# Thermal noise of a long-channel MOSFET from zero drain bias to saturation

Dear colleague,

The thermal noise of your drain current follows from the channel conductance at zero drain bias and one dimensionless factor:

$$S_{I_d}=4kT\,\gamma\,g_{d0},\qquad \gamma=\frac{2}{3}\,\frac{1+\eta+\eta^2}{1+\eta},\qquad \eta=1-\frac{V_d}{V_{dsat}} .$$

Here $S_{I_d}$ is the one-sided power spectral density, so that the mean square current in a bandwidth $\Delta f$ is $S_{I_d}\Delta f$. It denotes the thermal part of the noise; trapping and other sources add their own spectra. The conductance $g_{d0}$ is the slope $\partial I_d/\partial V_d$ at $V_d=0$, taken at the same gate voltage as the noise. Below I derive the factor, express it through two slopes that you can read from an output curve, and put in numbers for a transistor at 500 K.

## What I assume

Take an n-channel device with the source at $x=0$ and the drain at $x=L$. Let $V(x)$ be the channel potential relative to the source, with $V(0)=0$ and $V(L)=V_d\ge 0$. The drain current $I$ is positive when it enters the drain terminal. The premises are these.

1. **Gradual channel in strong inversion.** The magnitude of the inversion charge per area depends on the local potential as
$$|Q(V)|=C_{ox}\,(V_{ov}-mV),\qquad V_{ov}=V_G-V_T>0 .$$
The constant $m\ge1$ accounts, to first order in $V$, for the growth of the depletion charge towards the drain.
2. **Drift with constant mobility.** The mobility $\mu$ is the same at every point of the channel and does not depend on the field along it. Diffusion current is left out.
3. **Local thermal noise.** A short slice of channel has the noise source of an equilibrium conductor with the same conductance, at the uniform temperature $T$. Sources in different slices are uncorrelated.
4. **Frequency range.** The frequency is low enough for the current fluctuation to be the same at every $x$, and $hf\ll kT$, so that Nyquist's theorem takes its classical form.
5. **Quiet terminals.** Gate, body, source and drain are held at fixed voltages, without series resistance. Fluctuations are small enough to be treated to first order.

The charge at the drain end vanishes at $V_d=V_{dsat}=V_{ov}/m$. I work with $0\le V_d<V_{dsat}$ and define the saturation value as the limit $V_d\to V_{dsat}$ from below.

## The steady current

Define the conductance of the channel per unit inverse length,

$$g(V)=W\mu\,|Q(V)|=g_0\left(1-\frac{V}{V_{dsat}}\right),\qquad g_0=W\mu C_{ox}V_{ov},$$

where $W$ is the channel width. A slice of length $\Delta x$ then has the conductance $g/\Delta x$. Drift gives

$$I=g(V)\,\frac{dV}{dx}.$$

In the steady state $I$ does not depend on $x$. Integrating from source to drain therefore yields

$$I=\frac1L\int_0^{V_d}g(V)\,dV .$$

Substitute $u=1-V/V_{dsat}$, so that $dV=-V_{dsat}\,du$. The limits $V=0$ and $V=V_d$ become $u=1$ and $u=\eta$, and

$$I=\frac{g_0V_{dsat}}{L}\int_\eta^1u\,du=\frac{g_0V_{dsat}}{2L}\,(1-\eta^2).$$

The slope of the output curve follows from differentiating the integral with respect to its upper limit:

$$g_d=\frac{\partial I}{\partial V_d}=\frac{g(V_d)}{L}=\frac{g_0}{L}\,\eta .$$

At $V_d=0$ we have $\eta=1$, hence $g_{d0}=g_0/L$ and

$$g_d=\eta\,g_{d0}.$$

So $\eta$, introduced as a voltage ratio, is also a ratio of two slopes.

## How a fluctuation in one slice reaches the drain

Divide the channel into slices of length $\Delta x$. In parallel with slice $j$ place a noise current source $i_j(t)$, and write $i(x,t)=i_j(t)$ for $x$ inside that slice. The potential becomes $V(x)+v(x,t)$, and the current becomes $I+\delta I(t)$:

$$I+\delta I=g(V+v)\,\frac{d(V+v)}{dx}+i(x,t).$$

The conductance must be evaluated at the disturbed potential, because the inversion charge responds to $v$ while the gate is held fixed. To first order,

$$g(V+v)\,\frac{d(V+v)}{dx}=g\,\frac{dV}{dx}+\frac{dg}{dV}\,v\,\frac{dV}{dx}+g\,\frac{dv}{dx}.$$

The first term on the right is $I$. The other two combine by the product rule, since $dg/dx=(dg/dV)(dV/dx)$. What remains is

$$\delta I=\frac{d}{dx}\big[g(V(x))\,v(x,t)\big]+i(x,t).$$

Now integrate over the channel. By premise 4, $\delta I$ comes out of the integral. By premise 5, $v(0,t)=v(L,t)=0$, so the total derivative contributes nothing:

$$L\,\delta I=\Big[g\,v\Big]_0^L+\sum_j i_j\,\Delta x=\sum_j i_j\,\Delta x .$$

Each source thus reaches the drain with the weight $\Delta x/L$, whatever its position. A slice near the drain has a lower conductance than one near the source, but this does not alter its weight. The modulation of the charge by $v$ is what makes the weights equal: without the term in $dg/dV$, the remaining term $g\,dv/dx$ would not be the derivative of $gv$ when current flows.

## Adding the noise of the slices

Nyquist's theorem gives the short-circuit current noise of a conductance $G$ at equilibrium as $4kTG$. With premise 3, the source in slice $j$ has the spectral density

$$S_{i_j}=4kT\,\frac{g(V(x_j))}{\Delta x}.$$

Uncorrelated sources add in power, each with the square of its weight:

$$S_{I_d}=\sum_j\left(\frac{\Delta x}{L}\right)^2 4kT\,\frac{g(V(x_j))}{\Delta x}
=\frac{4kT}{L^2}\sum_j g(V(x_j))\,\Delta x .$$

The slice length has dropped out except as the step of a Riemann sum. As $\Delta x\to0$,

$$S_{I_d}=\frac{4kT}{L^2}\int_0^L g(V(x))\,dx .$$

This has a direct reading in terms of charge. Let $|Q_I|=W\int_0^L|Q|\,dx$ be the magnitude of the total inversion charge. Since $g=W\mu|Q|$,

$$S_{I_d}=4kT\,\frac{\mu\,|Q_I|}{L^2}.$$

At fixed gate voltage, temperature and mobility, the drain bias changes the thermal noise through the total charge that remains in the channel. Dividing $S_{I_d}$ by $4kTg_{d0}$, with $g_{d0}=g_0/L$, identifies the noise factor as the mean charge density in units of its value at the source:

$$\gamma=\frac1L\int_0^L\frac{g(V(x))}{g_0}\,dx .$$

## Evaluating the factor

First take $V_d=0$. Then $V(x)=0$ throughout the channel, $g=g_0$, and $\gamma=1$. The device obeys Nyquist's theorem as a whole, as it must at equilibrium.

For $0<V_d<V_{dsat}$ the current is positive, and the drift equation lets us exchange position for potential, $dx=g\,dV/I$. Hence

$$\gamma=\frac{1}{g_0LI}\int_0^{V_d}g^2\,dV
=\frac{\int_0^{V_d}g^2\,dV}{g_0\int_0^{V_d}g\,dV}.$$

With the same substitution $u=1-V/V_{dsat}$ as before, the two integrals are

$$\int_0^{V_d}g^2\,dV=g_0^2V_{dsat}\int_\eta^1u^2\,du=\frac{g_0^2V_{dsat}}{3}(1-\eta^3),$$

$$\int_0^{V_d}g\,dV=\frac{g_0V_{dsat}}{2}(1-\eta^2).$$

Their ratio gives

$$\gamma=\frac23\,\frac{1-\eta^3}{1-\eta^2}.$$

Factor the numerator as $(1-\eta)(1+\eta+\eta^2)$ and the denominator as $(1-\eta)(1+\eta)$. Because $\eta<1$ here, the common factor may be cancelled:

$$\boxed{\;\gamma=\frac23\,\frac{1+\eta+\eta^2}{1+\eta}\;}$$

At $\eta=1$ this expression equals 1, which agrees with the separate calculation at zero bias. It therefore holds for the whole range $0\le V_d<V_{dsat}$, and its limit at saturation, $\eta\to0$, is $2/3$.

You can check the result without exchanging variables. Integrating the drift equation from the source to $x$ gives $1-u^2=(1-\eta^2)x/L$, so

$$u(x)=\sqrt{1-(1-\eta^2)\,\frac{x}{L}} .$$

The mean of this profile over the channel is again $\tfrac23(1-\eta^3)/(1-\eta^2)$. At the saturation limit the profile becomes $\sqrt{1-x/L}$, whose mean is $2/3$. That is the origin of the familiar number: two thirds of the zero-bias channel charge is still present.

## How the factor falls with drain bias

Differentiate the boxed result:

$$\frac{d\gamma}{d\eta}=\frac23\,\frac{\eta(2+\eta)}{(1+\eta)^2}.$$

This is positive for $0<\eta\le1$. Since $\eta$ decreases as $V_d$ increases, $\gamma$ falls steadily from 1 to $2/3$. Two expansions show how it leaves one end and reaches the other. With $y=V_d/V_{dsat}$, near zero bias,

$$\gamma=1-\frac y2+\frac{y^2}{12}+O(y^3).$$

Near saturation the identity

$$\gamma=\frac23+\frac23\,\frac{\eta^2}{1+\eta}$$

shows that the departure from $2/3$ is quadratic in $\eta$. The factor therefore starts with a finite slope and arrives at saturation with zero slope.

| $V_d/V_{dsat}$ | $g_d/g_{d0}$ | $\gamma$ |
|:--:|:--:|:--:|
| 0 | 1 | 1 |
| 1/4 | 3/4 | 0.881 |
| 1/2 | 1/2 | 0.778 |
| 3/4 | 1/4 | 0.700 |
| 1 (limit) | 0 | 0.667 |

## Which conductance to use with your data

The slope $g_d$ at the operating point is not the conductance that belongs in Nyquist's formula once current flows. Subtracting $\eta$ from $\gamma$ gives

$$\gamma-\eta=\frac{(1-\eta)(2+\eta)}{3(1+\eta)},$$

which is positive for $0\le\eta<1$. Thus $4kTg_d$ lies below the thermal noise at every positive drain bias in the range. At the saturation limit it goes to zero, while the noise goes to $\tfrac83kTg_{d0}$.

The spectral density in units of $4kTg_{d0}$ is plotted against $V_d/V_{dsat}$ at fixed gate voltage and temperature, both for the thermal noise, where it equals $\gamma$, and for the estimate $4kTg_d$, where it equals $\eta$. The curves start together at zero bias and then separate steadily: the noise levels off at 2/3, while the estimate falls along a straight line to zero.

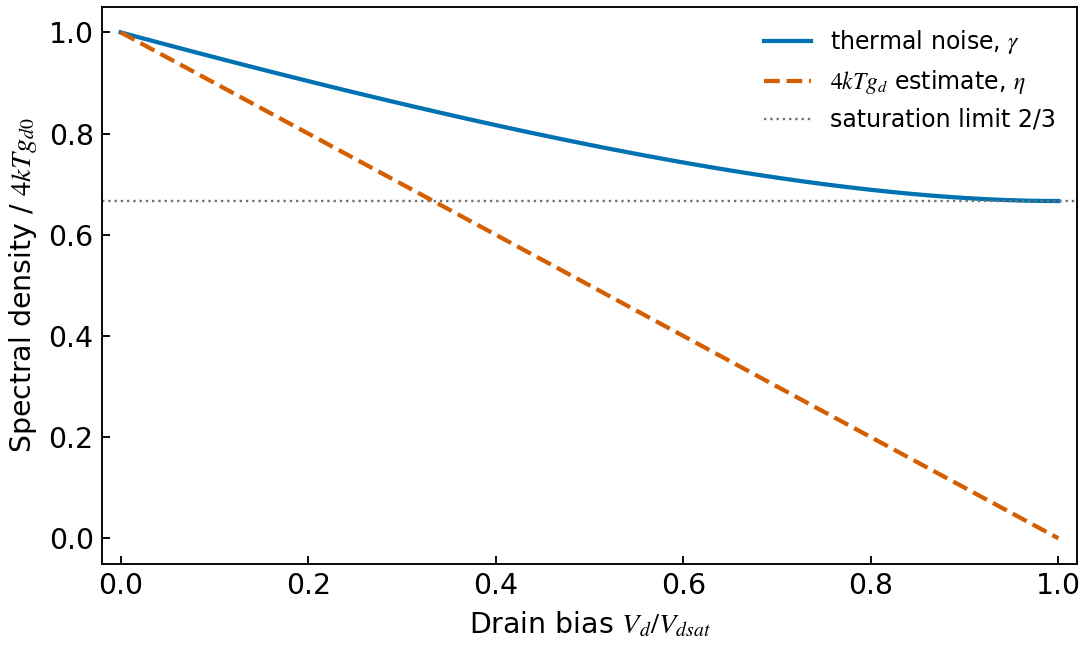

The relation $\eta=g_d/g_{d0}$ nevertheless makes $g_d$ useful. Inserting it in the boxed result eliminates $V_{dsat}$:

$$S_{I_d}=\frac{8kT}{3}\,\frac{g_{d0}^2+g_{d0}g_d+g_d^2}{g_{d0}+g_d}.$$

Two slopes of one output curve, at zero drain bias and at the operating point, then predict the noise. Neither the threshold voltage nor $m$ has to be extracted first.

If you prefer the transconductance, assume in addition that $\mu$, $m$ and $V_T$ do not change with gate voltage. The current written in terms of voltages is

$$I=\frac{W\mu C_{ox}}{L}\left(V_{ov}V_d-\frac m2V_d^2\right),$$

and therefore

$$g_m=\frac{\partial I}{\partial V_G}=\frac{W\mu C_{ox}}{L}V_d,\qquad g_d+m\,g_m=g_{d0}.$$

At the saturation limit $g_d\to0$, so $g_{d0}=m\,g_m$ and

$$S_{I_d}\to\frac83\,kT\,m\,g_m .$$

The factor $m$ belongs in this formula: omitting it lowers the predicted noise when $m>1$.

## A transistor at 500 K

Consider a model of a long-channel 4H-SiC MOSFET. Its geometry and bias are given; the transport and oxide parameters are assumed, so the resulting noise is that of the model.

| Quantity | Value | Status |
|:--|:--|:--|
| Temperature $T$ | 500 K | given |
| Channel width $W$ | 500 µm | given |
| Channel length $L$ | 50 µm | given |
| Oxide thickness $t_{ox}$ | 50 nm | given |
| Gate overdrive $V_{ov}$ | 6 V | given |
| Drain bias $V_d$ | 2 V | given |
| Channel mobility $\mu$ | 20 cm²/(V s) | assumed |
| Relative permittivity of the oxide $\varepsilon_{ox}$ | 3.9 | assumed |
| Body factor $m$ | 1.2 | assumed |

**Conductance at zero drain bias.** The oxide capacitance per area is $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$, or 69.1 nF/cm². From $g_{d0}=W\mu C_{ox}V_{ov}/L$ we obtain 82.9 µS.

**Noise factor.** The saturation voltage $V_{ov}/m$ is 5 V. This gives $\eta$ = 0.600 and $\gamma$ = 0.817.

**Noise.** The thermal spectral density is

$S_{I_d}=4kT\gamma g_{d0}$ = 1.87 × 10⁻²⁴ A²/Hz.

Its square root corresponds to an rms current of 1.37 pA in a bandwidth of 1 Hz.

**Check on the drift premise.** For nondegenerate carriers the Einstein relation sets the diffusion coefficient to $\mu kT/q$, where $q$ is the elementary charge. On the drift solution, the ratio of diffusion current to drift current is then

$$\frac{kT}{q}\,\frac{|dQ/dx|}{|Q|\,dV/dx}=\frac{kT}{q}\,\frac{m}{V_{ov}-mV}.$$

It is largest at the drain, where it equals 1.4 % for this bias.

**Reading the noise as a temperature.** Suppose that you measure this $S_{I_d}$ and infer a temperature from it. Dividing by $4kg_{d0}$ without the noise factor returns $\gamma T$, or 408 K. Dividing by $4kg_d$ returns $\gamma T/\eta$, or 681 K. Dividing by $4k\gamma g_{d0}$ returns the channel temperature of 500 K.